# Delay sum rule of ring filters with frequency-dependent coupling

The group delay of an all-pass ring, integrated over one free spectral range in hertz, is 1 if the ring is overcoupled and 0 if it is undercoupled. The derivation assumes that the coupling does not depend on frequency. These notes locate the step that uses this assumption, derive the correction when it is dropped, and evaluate the correction for an eight-ring dispersion compensator.

## 1. Model and conventions

- Fields vary as $e^{-i\omega t}$, with $\omega=2\pi\nu$. The transmission is $H=|H|e^{i\Psi}$, with $\Psi$ followed continuously in frequency. The group delay is $\tau=d\Psi/d\omega$.
- The ring is linear and carries one mode in one direction. There are no reflections.
- The coupler is lossless, with real self-coupling amplitude $0<r<1$ and cross-coupling amplitude $\kappa=\sqrt{1-r^2}$. Its common phase is counted in the round trip on the ring side and removed by the choice of reference planes on the bus side. Thus $\tau$ excludes the delay of the bus.
- One round trip multiplies the field by $ae^{i\varphi}$, with constant $0<a\le1$. The ring is overcoupled for $r<a$ and undercoupled for $r>a$.
- The round-trip time $T$ is constant, and the free spectral range is $F=1/T$.

The integration window runs from $\nu_-=\nu_c-F/2$ to $\nu_+=\nu_c+F/2$. The tuning $f$ is the offset of a resonance from the window centre $\nu_c$; changing it leaves the coupler unchanged. The round-trip phase and its value at the lower edge are

$$\varphi=\frac{2\pi(\nu-\nu_c-f)}{F},\qquad \varphi_e=-\pi-\frac{2\pi f}{F}.\tag{1}$$

At the upper edge the phase is $\varphi_e+2\pi$.

Let $E_1$ be the ring field arriving at the coupler and $E_2$ the ring field leaving it. Then

$$E_{\rm out}=rE_{\rm in}+i\kappa E_1,\qquad E_2=i\kappa E_{\rm in}+rE_1,\qquad E_1=ae^{i\varphi}E_2 .$$

Eliminating $E_1$ and $E_2$ gives

$$H=\frac{E_{\rm out}}{E_{\rm in}}=\frac{r-ae^{i\varphi}}{1-ra\,e^{i\varphi}}.\tag{2}$$

The elimination is done at each frequency separately, so (2) also holds when $r$ depends on $\nu$. At critical coupling, $r=a$, the transmission vanishes on resonance and its phase is undefined there. That case is excluded.

The quantity of interest is the delay area

$$S=\int_{\nu_-}^{\nu_+}\tau\,d\nu=\frac{\Psi(\nu_+)-\Psi(\nu_-)}{2\pi}.\tag{3}$$

It is a pure number. The mean delay over the window is $S/F=ST$.

## 2. The sum rule, and where the assumption enters

Factor (2) so that each bracket has the form $1-xe^{\pm i\varphi}$ with $0<x<1$:

$$H=-ae^{i\varphi}\,\frac{1-(r/a)e^{-i\varphi}}{1-ra\,e^{i\varphi}}\quad(r<a),\qquad H=r\,\frac{1-(a/r)e^{i\varphi}}{1-ra\,e^{i\varphi}}\quad(r>a).$$

Such a bracket has a positive real part and cannot circle the origin. Its phase is $\mp g$, where

$$g(x,\varphi)=\arctan\frac{x\sin\varphi}{1-x\cos\varphi}.$$

The function $g$ is odd and $2\pi$-periodic in $\varphi$, and $|g|<\pi/2$. The transmitted phase is therefore

$$\Psi=w\,(\pi+\varphi)+G(r,\varphi),\tag{4}$$

with

$$w=1,\quad G=g(r/a,\varphi)+g(ra,\varphi)\qquad(r<a),$$

$$w=0,\quad G=-g(a/r,\varphi)+g(ra,\varphi)\qquad(r>a).$$

Let $r(\nu)$ be smooth and stay on one side of $a$ throughout the window. Write $r_\pm=r(\nu_\pm)$. Insert (4) in (3) and use the periodicity of $G$:

$$S=w+\delta S,\qquad \delta S=\frac{G(r_+,\varphi_e)-G(r_-,\varphi_e)}{2\pi}.\tag{5}$$

**The assumption enters here.** Constant coupling gives $r_+=r_-$. The two terms cancel, and $S=w$.

In that case $H$ is a fixed rational function of $z=e^{i\varphi}$ and traces a closed curve as $z$ goes once round the unit circle. By the argument principle, its winding number about the origin is the number of zeros minus the number of poles inside the circle. The pole $z=1/(ra)$ lies outside. The zero $z=r/a$ lies inside when the ring is overcoupled. So $w$ is the winding number.

In a cascade the transmissions multiply and the delays add. Rings of equal length in the same waveguide share $T$, so one window covers one period of each. With constant couplings, $S$ counts the overcoupled rings. For $N$ overcoupled rings $S=N$, whatever their couplings and tunings.

Differentiating (4) at constant $r<a$ gives the delay of one ring:

$$\tau_0=\frac T2\left[P(r/a,\varphi)+P(ra,\varphi)\right],\qquad P(x,\varphi)=\frac{1-x^2}{1-2x\cos\varphi+x^2}.\tag{6}$$

## 3. Dropping the assumption

For $r_+\ne r_-$ the curve traced by $H$ need not close. By (5), $2\pi\,\delta S$ is the angle that its two end points subtend at the origin. Four consequences follow without any expansion.

1. The coupling enters through its two edge values. A variation inside the window that returns to $r_+=r_-$ leaves the sum rule intact.
2. Since $G=0$ where $\sin\varphi_e=0$, the correction vanishes if the window edges lie on resonances or midway between them.
3. Since $G$ is odd in $\varphi$, the correction changes sign under $f\to-f$. Its average over a full period of tuning is zero.
4. At fixed $\varphi_e$, all values of $g$ have the sign of $\sin\varphi_e$, so any two differ by less than $\pi/2$. As $G$ contains two such terms, $|\delta S|<1/2$. For a single ring, $w$ is still the integer nearest to $S$.

## 4. The first correction

### Coupler law

Write $r=\cos\theta$, with coupling angle $0<\theta<\pi/2$. Assume that the angle is linear in frequency:

$$\theta(\nu)=\theta_c\left[1+s\,\frac{\nu-\nu_c}{\nu_c}\right].$$

Here $s$ is the logarithmic slope $d\ln\theta/d\ln\nu$ at $\nu_c$. The expansion parameter is the fractional change of the angle over one period,

$$\eta=\frac{sF}{\nu_c},\qquad r_\pm=\cos\left[\theta_c\left(1\pm\frac\eta2\right)\right].\tag{7}$$

With $r_c=\cos\theta_c$, the first-order change of $r$ across the window is

$$\Delta r=F\,\frac{dr}{d\nu}\bigg|_{\nu_c}=-\eta\,\theta_c\sin\theta_c .$$

### Sensitivity of the phase to the coupling

The derivative of $g$ is

$$\frac{\partial g}{\partial x}=\frac{\sin\varphi}{1-2x\cos\varphi+x^2}.$$

The chain rule gives the same expression on both branches of (4):

$$K(r,\varphi)\equiv\frac{\partial G}{\partial r}=a\sin\varphi\left[\frac1{a^2-2ar\cos\varphi+r^2}+\frac1{1-2ar\cos\varphi+a^2r^2}\right].\tag{8}$$

### Result

Reversing the sign of $\eta$ exchanges $r_+$ and $r_-$. Hence (5) is odd in $\eta$ and has no second-order term:

$$\delta S=\frac{\Delta r}{2\pi}\,K(r_c,\varphi_e)+O(\eta^3).\tag{9}$$

The denominators in (8) vanish at the complex values $r=ae^{\pm i\varphi}$ and $r=e^{\pm i\varphi}/a$. All of these lie at least $|a-r_c|$ from $r_c$. The expansion therefore applies at any tuning when $|\eta|\ll1$ and $|\Delta r|\ll|a-r_c|$.

Take $N$ overcoupled rings with a common slope $s$, centre couplings $r_j=\cos\theta_j$ and edge phases $\varphi_{e,j}$. Adding their corrections gives

$$\boxed{S=N-\frac{sF}{2\pi\nu_c}\sum_{j=1}^N\theta_j\sin\theta_j\,K(r_j,\varphi_{e,j})+O(\eta^3)}\tag{10}$$

The area now depends on the couplings, the tunings and the loss.

### Where the extra area comes from

To first order the phase changes by $\Delta r\,K(r_c,\varphi)\,(\nu-\nu_c)/F$. Differentiating with respect to $\omega$ gives the change of the delay:

$$\delta\tau=T\,\Delta r\left[\frac{\nu-\nu_c}{F}\,\frac{\partial K}{\partial\varphi}+\frac{K}{2\pi}\right].\tag{11}$$

The first term is the change of the constant-coupling delay when the local value $r(\nu)$ replaces $r_c$. The second comes from differentiating $r(\nu)$ itself.

The second term is odd and periodic in $\varphi$, so it integrates to zero over the window. The first, integrated by parts, leaves the boundary term $\Delta r\,K(r_c,\varphi_e)/2\pi$, which is (9). Inserting $r(\nu)$ into (6) thus gives the correct first-order area, although it omits one term of the delay curve.

## 5. A bound for all tunings

Since $(2x)^2+(1-x^2)^2=(1+x^2)^2$, the Cauchy–Schwarz inequality gives

$$2x\cos\varphi+(1-x^2)\,|\sin\varphi|\le1+x^2 .$$

Rearranged, this reads

$$\left|\frac{\partial g}{\partial x}\right|\le\frac1{1-x^2},\qquad\text{with equality at }\cos\varphi=\frac{2x}{1+x^2}.$$

For an overcoupled ring it follows that

$$|K|\le\frac a{a^2-r^2}+\frac a{1-a^2r^2}.$$

Integrate this from $r_-$ to $r_+$ and use (5):

$$|\delta S|\le B=\frac{|\Lambda(r_+)-\Lambda(r_-)|}{2\pi},\qquad\Lambda(r)=\operatorname{artanh}\frac ra+\operatorname{artanh}(ra).\tag{12}$$

No expansion in $\eta$ was used. For a cascade the bounds of the rings add.

For a lossless ring, $a=1$, the two terms of $K$ are equal and peak at the same phase, $\cos\varphi_e=2r_c/(1+r_c^2)$. To first order the bound is reached there, and it equals

$$B=\frac{|\Delta r|}{\pi(1-r_c^2)}=\frac{|\eta|}{\pi}\,\frac{\theta_c}{\sin\theta_c}.\tag{13}$$

The ratio $\theta_c/\sin\theta_c$ rises from 1 to $\pi/2$ over the allowed angles. The worst case for a lossless ring thus lies between $|\eta|/\pi$ and $|\eta|/2$. Narrowing the resonance does not make it diverge, because $\Delta r$ and $1-r_c^2$ both fall as $\theta_c^2$ at small angles. With loss, the term $a/(a^2-r^2)$ raises the bound as the ring approaches critical coupling.

## 6. Size in an eight-ring silicon compensator

### Parameters

Take a model cascade of eight silicon-waveguide rings with period $F$ = 100 GHz, centred on $\nu_c$ = 193 THz. The round-trip time is $T$ = 10 ps. The following parameters are assumed, and the results are those of this model:

- a round-trip amplitude factor $a$ = 0.98 in every ring;
- a coupler slope $s$ = −6 in every ring;
- the centre couplings $r_j$ and tunings $f_j$ in the table.

All eight rings are overcoupled. Summing (6) over the rings gives delays of 61.9 ps, 78.4 ps and 98.1 ps at offsets of −25 GHz, 0 and +25 GHz from $\nu_c$. The mean slope between the outer two points is 0.725 ps/GHz. With $\lambda=c/\nu$, the corresponding dispersion is $d\tau/d\lambda=-(\nu_c^2/c)\,d\tau/d\nu$ = −90.1 ps/nm.

The constant-coupling rule gives $S=8$ and a mean delay of 80 ps.

From (7), $\eta$ = −0.00311. The largest value of $|\Delta r|/(a-r_j)$ among the rings is 0.0062, so both conditions for the expansion are met.

### Ring by ring

The couplings $r_j$ and tunings $f_j$ are assumed parameters of the model. The corrections $\delta S_j$ come from (9) and the bounds $B_j$ from (12).

| Ring $j$ | $r_j$ (assumed) | $f_j$ (GHz, assumed) | $\delta S_j$ | $B_j$ |
|---|---|---|---|---|
| 1 | 0.40 | -39.0 | −0.00123 | 0.00125 |
| 2 | 0.48 | -21.0 | −6.12 × 10⁻⁴ | 0.00121 |
| 3 | 0.53 | -7.0 | −1.61 × 10⁻⁴ | 0.00118 |
| 4 | 0.57 | 5.5 | 1.11 × 10⁻⁴ | 0.00116 |
| 5 | 0.60 | 17.0 | 3.32 × 10⁻⁴ | 0.00115 |
| 6 | 0.62 | 27.0 | 5.65 × 10⁻⁴ | 0.00114 |
| 7 | 0.64 | 37.0 | 9.11 × 10⁻⁴ | 0.00113 |
| 8 | 0.66 | 46.0 | 0.00100 | 0.00112 |
| Sum | | | 9.15 × 10⁻⁴ | 0.00935 |

Here $\Delta r>0$, and (1) gives $\sin\varphi_{e,j}=\sin(2\pi f_j/F)$. Each correction therefore has the sign of its tuning. Rings tuned below the centre partly cancel those tuned above it.

The correction is odd in the tuning and vanishes for a resonance at the centre or the edge of the window; for the weaker coupling its extremes lie closer to the edges. The curves show (9) against $f$ for $r_1$ = 0.40 and $r_8$ = 0.66, with $a$ = 0.98 and $s$ = −6 held fixed. The points are the eight rings of the table, each at its own coupling and tuning.

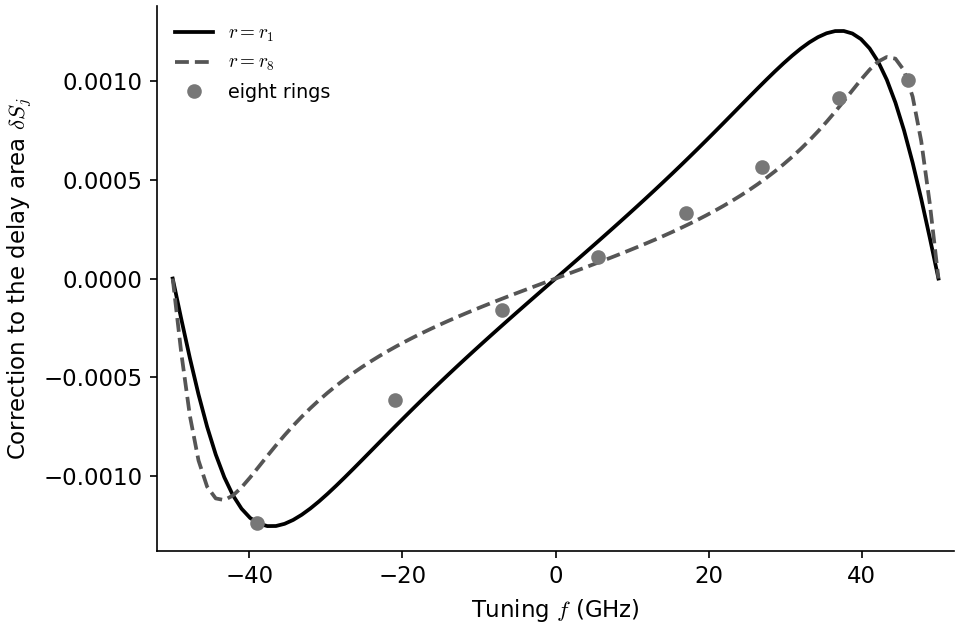

### Totals

**Area.** Equation (10) gives $S$ = 8.00091, a relative correction of 1.14 × 10⁻⁴. The mean delay rises by $T\,\delta S$ = 9.15 fs.

**Remainder.** The unexpanded formula (5), summed over the rings, differs from the first-order $\delta S$ by a fraction 1.2 × 10⁻⁶ of that correction.

**Opposite dispersion.** The delay (6) is even in $\varphi$, so reversing every tuning mirrors the constant-coupling delay curve about $\nu_c$. This reverses both the dispersion and $\delta S$.

**Any tuning.** With these couplings, no set of tunings moves $S$ from 8 by more than 0.00935, or the mean delay by more than 93.5 fs. Tuning each ring to $\cos\varphi_{e,j}=2r_j/(1+r_j^2)$ with $\sin\varphi_{e,j}>0$ gives $\delta S$ = 0.00934, within one percent of that bound.

**Many periods.** Adjacent windows share the same edge phase modulo $2\pi$, so their corrections (5) telescope. For an odd number $M$ of periods centred on $\nu_c$, the area is $8M$ plus the sum of (5) over the rings, with $\eta$ replaced by $M\eta$ in (7). To first order the excess is $M\,\delta S$: it accumulates from period to period.

For $M$ = 41, the largest self-coupling in the band is 0.700, so every ring stays overcoupled. The telescoped sum gives an excess of 0.0376 on an area of 328, against the first-order value 0.0375.